\section*{Dewar resonance energy by union with methyl}

\textbf{Lecturer.} We assume the H\"uckel model: one orthonormal $p$ orbital on each carbon atom, a common Coulomb integral $\alpha$, a common resonance integral $\beta<0$ between bonded atoms, none between other atoms, and no electron repulsion. Each molecule has an even number $N\ge 4$ of atoms and $N$ $\pi$ electrons, which fill the lowest levels in pairs. We write a level as $\alpha+x\beta$, so that positive $x$ is bonding. The total $\pi$ energy is
\begin{equation}
E=N\alpha+W\beta,\qquad W=2\sum_{\mathrm{occupied}}x .
\end{equation}

\textbf{Student.} That is a total energy. Against what do you measure a resonance energy?

\textbf{Lecturer.} Against the open polyene with the same atoms and electrons. We define the Dewar resonance energy as
\begin{equation}
D=E_{\mathrm{polyene}}-E_{\mathrm{ring}}=(W_{\mathrm{ring}}-W_{\mathrm{polyene}})\,|\beta| .
\end{equation}
The perturbational molecular orbital (PMO) method builds both molecules from the same two fragments and keeps the first order in the joining bonds. We call the ring aromatic, antiaromatic or nonaromatic according as this first-order value $D^{(1)}$ is positive, negative or zero.

\subsection*{Problem 1. The odd chain}

Find the levels of a chain radical of $N-1$ atoms, and the coefficients of its nonbonding orbital.

\paragraph{Solution.}
\textbf{Lecturer.} Number the atoms $r=1,\dots,N-1$. The coefficients obey $c_{r-1}+c_{r+1}=xc_r$ with $c_0=c_N=0$. The normalised solutions are
\begin{equation}\label{eq:chain}
c_{kr}=\sqrt{\frac{2}{N}}\,\sin\frac{rk\pi}{N},\qquad x_k=2\cos\frac{k\pi}{N},\qquad k=1,\dots,N-1 .
\end{equation}
The $N/2-1$ bonding levels hold $N-2$ electrons. The remaining electron of the radical occupies $k=N/2$, which has $x=0$. The coefficients of this nonbonding orbital are
\begin{equation}\label{eq:nbmo}
a_r=a\sin\frac{r\pi}{2},\qquad a=\sqrt{\frac{2}{N}} .
\end{equation}
Call the $N/2$ odd-numbered atoms starred. On them the coefficients run $a,-a,a,\dots$, and on the unstarred atoms they vanish.

\textbf{Student.} I can multiply the orbital by $-1$. How can those signs affect an energy?

\textbf{Lecturer.} Your factor leaves the relative sign of the two ends unchanged:
\begin{equation}\label{eq:eta}
a_{N-1}=\eta\,a_1,\qquad \eta=(-1)^{N/2-1}=
\begin{cases}+1,&N=4n+2,\\ -1,&N=4n,\end{cases}
\end{equation}
where $n$ is a positive integer.

\subsection*{Problem 2. The energy of union}

Represent methyl by one $p$ orbital at energy $\alpha$ with one electron. Join it to a set $S$ of chain atoms by bonds of resonance integral $\lambda\beta$, with $\lambda\ge 0$. Find the energy change to first order in $\lambda$.

\paragraph{Solution.}
\textbf{Student.} It is zero. The perturbation connects one fragment with the other, so its expectation value vanishes in every fragment orbital.

\textbf{Lecturer.} That argument holds for the nondegenerate levels, so the bonding levels of the chain do not move at first order. But the methyl orbital and the nonbonding orbital both have energy $\alpha$. Degenerate perturbation theory requires us to diagonalise the Hamiltonian within this pair:
\begin{equation}
H_{\mathrm{pair}}=\begin{pmatrix}\alpha&\lambda\beta s\\ \lambda\beta s&\alpha\end{pmatrix},\qquad s=\sum_{r\in S}a_r .
\end{equation}
The eigenvalues are $\alpha\pm\lambda\beta|s|$. Two electrons are available, one from each fragment, and both enter the lower level. Therefore
\begin{equation}\label{eq:union}
\Delta E^{(1)}=2\lambda\beta\,\Bigl|\sum_{r\in S}a_r\Bigr| .
\end{equation}

\textbf{Student.} Why the absolute value? A negative sum ought to raise the energy.

\textbf{Lecturer.} Reversing the sign of $s$ exchanges the roles of the sum and the difference of the two orbitals. The electrons occupy whichever combination is lower, and its energy is the same as before. From here on, a first-order value means the term linear in $\lambda$, evaluated at $\lambda=1$.

\subsection*{Problem 3. Polyene and ring}

Find the energy of union for the polyene and for the annulene, and hence $D^{(1)}$. Then treat a ring closed through an unstarred atom.

\paragraph{Solution.}
\textbf{Lecturer.} Joining methyl to atom 1 gives the polyene of $N$ atoms, and joining it to both ends gives the annulene. Equations \eqref{eq:eta} and \eqref{eq:union} yield
\begin{equation}
\Delta E^{(1)}_{\mathrm{polyene}}=2a\beta,\qquad
\Delta E^{(1)}_{\mathrm{ring}}=2\beta\,|a_1+a_{N-1}|=2a\beta\,(1+\eta).
\end{equation}
The fragments are the same in both cases, so their energies cancel in the difference:
\begin{equation}\label{eq:dewar}
D^{(1)}=2\eta a|\beta|=
\begin{cases}+2\sqrt{2/N}\,|\beta|,&N=4n+2,\\ -2\sqrt{2/N}\,|\beta|,&N=4n.\end{cases}
\end{equation}
At first order the ring lies $2a|\beta|$ below the polyene for $N=4n+2$ and is aromatic. It lies $2a|\beta|$ above the polyene for $N=4n$ and is antiaromatic.

\textbf{Student.} The ring has one more bond than the polyene. How can an extra bond cost energy?

\textbf{Lecturer.} The two bonds add as amplitudes, inside the absolute value. For $N=4n$ the nonbonding orbital is odd under the reflection that exchanges the chain ends, while the methyl orbital is even. Their coupling vanishes, and the ring loses the splitting that the polyene has.

Now keep the bond to atom 1 and make the second bond to an unstarred atom $r$. This closes a ring of $r+1$ atoms, an odd number, with the remaining atoms as a side chain. Since $a_r=0$,
\begin{equation}\label{eq:unstarred}
\Delta E^{(1)}=2\beta\,|a_1+0|=2a\beta,\qquad D^{(1)}=0 .
\end{equation}

\subsection*{Problem 4. Bonds of full strength}

\textbf{Student.} You expanded in $\lambda$ and then put $\lambda=1$. I want to see what survives without the expansion.

\textbf{Lecturer.} Then calculate $D$ for the annulenes at $\lambda=1$. Also calculate $W'_{\mathrm{ring}}$, the value of $W$ when the second bond to methyl has its sign reversed, and form
\begin{equation}
Q=\tfrac12\,(W_{\mathrm{ring}}-W'_{\mathrm{ring}}).
\end{equation}
This is the part of $W_{\mathrm{ring}}$ that is odd in the sign of the closing bond.

\paragraph{Solution.}
\textbf{Lecturer.} Reversing the bond to atom $r$ replaces $a_r$ by $-a_r$ in \eqref{eq:union}. Hence $Q^{(1)}=|a_1+a_r|-|a_1-a_r|$, which is $2\eta a$ for the annulene and zero for an unstarred atom. In both cases $Q^{(1)}=D^{(1)}/|\beta|$.

At full strength the polyene levels follow from \eqref{eq:chain} with $N$ replaced by $N+1$:
\begin{equation}
W_{\mathrm{polyene}}=4\sum_{k=1}^{N/2}\cos\frac{k\pi}{N+1}=\frac{2}{\sin[\pi/(2N+2)]}-2 .
\end{equation}
The ring has coefficients proportional to $e^{ir\theta}$ and levels $x=2\cos\theta$, where periodicity makes $\theta$ a multiple of $2\pi/N$. The occupied orbitals have $N/2$ consecutive values of $\theta$, centred on some $\theta_c$. Summing the geometric series gives
\begin{equation}
W_{\mathrm{ring}}=\frac{4\cos\theta_c}{\sin(\pi/N)} .
\end{equation}
For $N=4n+2$ the centre is $\theta_c=0$. For $N=4n$ we fill one of the two levels at $x=0$ and may take $\theta_c=\pi/N$. The half-angle identities combine the two cases into
\begin{equation}
W_{\mathrm{ring}}=2\cot\frac{\pi}{2N}+2\eta\tan\frac{\pi}{2N} .
\end{equation}
Reversing one bond makes the coefficients antiperiodic. This shifts every allowed $\theta$ by $\pi/N$ and exchanges the two cases, so $W'_{\mathrm{ring}}$ has $-\eta$ in place of $\eta$. Thus
\begin{equation}\label{eq:full}
Q=2\eta\tan\frac{\pi}{2N},\qquad
\frac{D}{|\beta|}=\left[2\cot\frac{\pi}{2N}-\frac{2}{\sin[\pi/(2N+2)]}+2\right]+Q .
\end{equation}
Equations \eqref{eq:dewar} and \eqref{eq:full} give these values for the model:

\begin{center}
\begin{tabular}{rrrr}
\hline
$N$ & $D^{(1)}/|\beta|$ & $D/|\beta|$ at $\lambda=1$ & $Q$ at $\lambda=1$\\
\hline
4 & $-1.414$ & $-0.472$ & $-0.828$\\
6 & $1.155$ & $1.012$ & $0.536$\\
8 & $-1.000$ & $0.139$ & $-0.398$\\
10 & $0.894$ & $0.891$ & $0.317$\\
12 & $-0.816$ & $0.336$ & $-0.263$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} There is my objection. For $N=8$ and $N=12$ your antiaromatic ring ends up below the polyene.

\textbf{Lecturer.} It does. Equation \eqref{eq:dewar} is the slope of $D$ at $\lambda=0$, and a slope does not fix the sign at $\lambda=1$. The bracket in \eqref{eq:full} does not contain $\eta$, and for large $N$ it tends to $2-4/\pi=0.727$ while $Q$ tends to zero. The distinction between $4n+2$ and $4n$ is carried by $Q$, which has the sign of $D^{(1)}$ for every even $N\ge4$, because $\tan(\pi/2N)>0$.

To follow the step from the slope at $\lambda=0$ to the value at $\lambda=1$, we plot $D$ from the full H\"uckel levels together with its tangent $\lambda D^{(1)}$ for $N=6$ and $N=8$, giving the bonds to methyl the integral $\lambda\beta$ and keeping the chain bonds at $\beta$. For $N=6$ the curve stays near its tangent and ends at $1.012\,|\beta|$. For $N=8$ it starts downward, as first order predicts, but then turns, crosses zero and ends at $0.139\,|\beta|$.

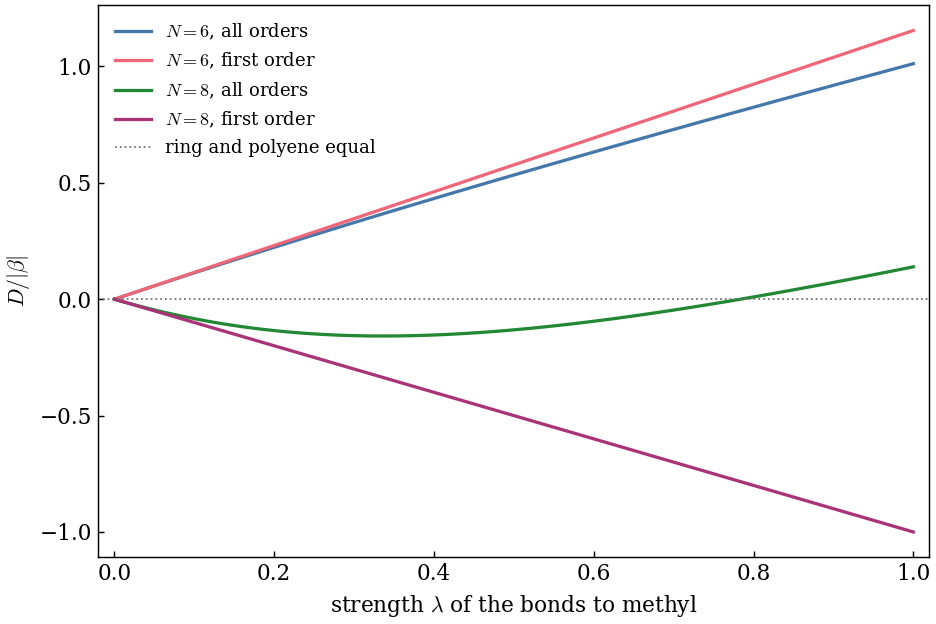

\subsection*{Problem 5. Fulvene}

Fulvene is a five-membered ring with one exocyclic carbon atom. Build hexatriene, benzene and fulvene from methyl and pentadienyl, classify the two rings, and find $D$ and $Q$ for fulvene at full bond strength.

\paragraph{Solution.}
\textbf{Lecturer.} Here $N=6$, and \eqref{eq:nbmo} gives the coefficients $(a,0,-a,0,a)$ with $a=1/\sqrt3$. Joining methyl to atoms 1 and 4 closes a five-membered ring and leaves atom 5 outside it, which is fulvene. The three unions are:

\begin{center}
\begin{tabular}{lcccc}
\hline
Product & $S$ & $|s|$ & $\Delta E^{(1)}/\beta$ & $D^{(1)}/|\beta|$\\
\hline
hexatriene & 1 & $a$ & $1.155$ & reference\\
benzene & 1, 5 & $2a$ & $2.309$ & $1.155$\\
fulvene & 1, 4 & $a$ & $1.155$ & $0$\\
\hline
\end{tabular}
\end{center}

Benzene is aromatic. Atom 4 is unstarred, so \eqref{eq:unstarred} applies and fulvene is nonaromatic.

\textbf{Student.} That zero comes from a node of one orbital. Other orbitals of the chain do not vanish on atom 4.

\textbf{Lecturer.} Then include them all. Give the bond to atom 4 the resonance integral $\tau\lambda\beta$, with $\tau=\pm1$. Let $P_m$ be the secular determinant of a chain of $m$ atoms, so that $P_0=1$, $P_1=x$ and $P_{m+1}=xP_m-P_{m-1}$. Expanding the determinant of fulvene along the row and column of methyl gives
\begin{equation}\label{eq:poly}
\begin{aligned}
p_\tau(x)&=xP_5-\lambda^2\,(P_4+P_3P_1+2\tau P_1)\\
&=x^6-4x^4+3x^2-\lambda^2\,(2x^4-5x^2+2\tau x+1).
\end{aligned}
\end{equation}
The three terms in the first parenthesis come from deleting atom 1, atom 4, and the whole path from 1 to 4. For $\lambda=\tau=1$,
\begin{equation}
p_{+}(x)=(x-1)(x^2+x-1)(x^3-4x-1).
\end{equation}
The cubic has one positive root, $2.115$. The other occupied levels are $1$ and $(\sqrt5-1)/2$, so $W=7.466$, against $6.988$ for hexatriene.

\textbf{Student.} So fulvene lies $0.478\,|\beta|$ below hexatriene after all.

\textbf{Lecturer.} Yes, and that difference arises beyond first order. Now test whether any of it is odd in the closing bond. Equation \eqref{eq:poly} shows that $p_-(x)=p_+(-x)$, so reversing the bond reverses the sign of every root. The three occupied roots become the negatives of the three formerly empty ones. There is no $x^5$ term, so the six roots sum to zero, and the sum over the occupied roots is unchanged. Hence, for fulvene,
\begin{equation}
D^{(1)}=0,\qquad Q=0\quad\text{for every }\lambda .
\end{equation}
Benzene, built from the same fragments, has $D^{(1)}=1.155\,|\beta|$, and $Q=0.536$ at full strength. In this model fulvene is nonaromatic: it equals hexatriene in energy at first order, and at any bond strength it lacks the term that separates the $4n+2$ annulenes from the $4n$ annulenes.